# Solution key: does the magnetisation lie in the film plane?

**Model and conventions.** A thick, uniform Fe film is treated as a half-space with $z$ along its normal. Absorption and roughness are set to zero. The momentum transfer is $Q=2k_z$, with $k_z$ the normal wavenumber outside. The guide field lies along $x$, and the field outside has no normal component. The magnetisation $M$ lies in the $xz$ plane, tilted by $\delta$ out of the film plane, with $M_x=M\cos\delta>0$. The sign $+$ denotes neutron spin along $+x$; the neutron moment is opposite to its spin.

## (a) Where the assumption enters

The neutron responds to $\mathbf B$, so the step in $\mathbf B$ at the surface is needed.

- Tangential $\mathbf H$ is continuous, so $B_x$ rises by $\mu_0M\cos\delta$. The guide field contributes equally on both sides and cancels.
- Normal $\mathbf B$ is continuous, so $B_z=0$ inside. There $H_z=-M\sin\delta$ cancels the normal magnetisation.

With $\mu_n$ the magnitude of the neutron moment and $m$ the neutron mass, the potential step is

$$V_\pm=\frac{2\pi\hbar^2}{m}\left(\rho_n\pm\rho_m\cos\delta\right),\qquad \rho_m=\frac{m\,\mu_n\mu_0M}{2\pi\hbar^2}.$$

Here $\rho_n$ is the nuclear scattering length density. **The usual result sets $\cos\delta=1$ at this step.**

## (b) First correction

Total reflection ends at $\hbar^2k_z^2/2m=V_\pm$. For $\rho_n>\rho_m$ this gives two real edges:

$$Q_\pm(\delta)=\sqrt{16\pi\left(\rho_n\pm\rho_m\cos\delta\right)}.$$

Inserting $\cos\delta=1-\delta^2/2+O(\delta^4)$ gives

$$Q_\pm^2(\delta)=Q_\pm^2(0)\mp8\pi\rho_m\delta^2+O(\delta^4),$$

and hence, with $\delta$ in radians,

$$\boxed{\,Q_\pm(\delta)-Q_\pm(0)=\mp\frac{4\pi\rho_m\delta^2}{Q_\pm(0)}+O(\delta^4)\,}$$

There is no linear term. The upper edge falls and the lower edge rises. Since $Q_-(0)<Q_+(0)$, the lower edge has the larger leading shift. At $\delta=90^\circ$ both edges merge at $\sqrt{16\pi\rho_n}$: magnetisation along the normal is invisible.

## (c) Size in the Fe film model

The inputs are:

- spin moment 2.13 $\mu_B$ per atom (compiled value, Ekholm 2018), with the orbital moment set to zero in the model;
- assumed number density 0.085 Å$^{-3}$;
- assumed $\rho_n=$ 8 × 10⁻⁶ Å$^{-2}$;
- assumed tilt 10°;
- $\mu_n=$ 1.913 $\mu_N$.

Multiplying moment by number density gives $M=$ 1.68 × 10⁶ A/m, so $\rho_m=$ 4.89 × 10⁻⁶ Å$^{-2}$.

| Quantity (nm$^{-1}$) | $+$ edge | $-$ edge |
|---|---|---|
| $Q_\pm(0)$ | 0.2545 | 0.1251 |
| $Q_\pm(\delta)$, full formula | 0.2538 | 0.1266 |
| Shift, full formula | −7.34 × 10⁻⁴ | 0.00148 |
| Shift, $\delta^2$ term | −7.35 × 10⁻⁴ | 0.00150 |

Relative to the untilted edges, the full shifts are −0.29 % for $+$ and 1.2 % for $-$. The separation between the edges shrinks by 1.7 %.

The tilt $\delta$ is varied from the film plane to the normal, with $\rho_n=$ 8 × 10⁻⁶ Å$^{-2}$ and $\rho_m=$ 4.89 × 10⁻⁶ Å$^{-2}$ held fixed. Both edges start flat and then approach each other, merging when the magnetisation lies along the normal. The $\delta^2$ approximations follow them at small tilt, but cross before the normal is reached.

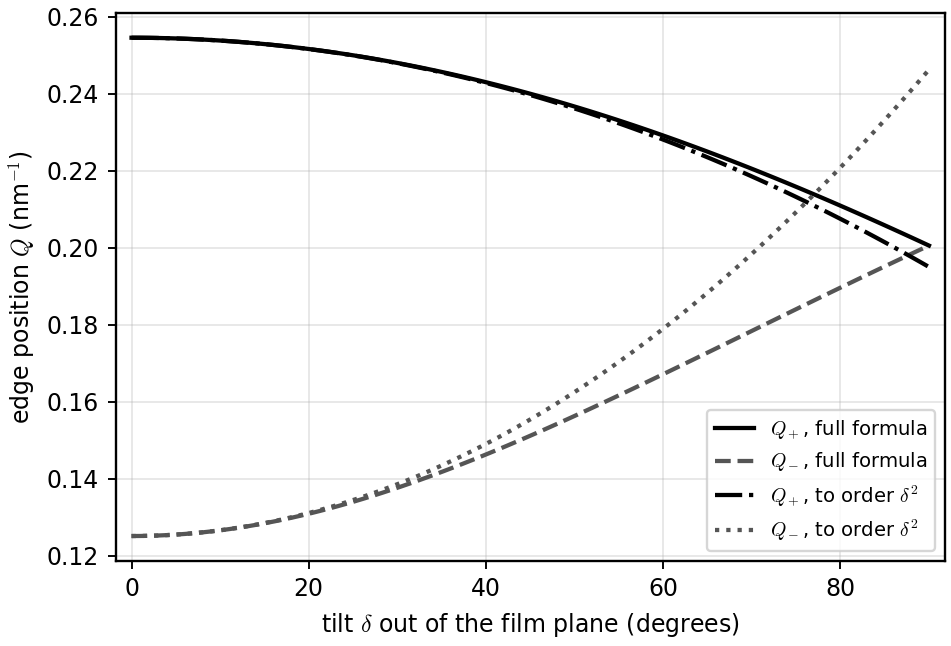

**Answer:** dropping the in-plane assumption replaces $M$ by $M\cos\delta$. The edges move towards each other, with a leading shift quadratic in the tilt. The numerical shifts belong to the model with the assumed parameters above.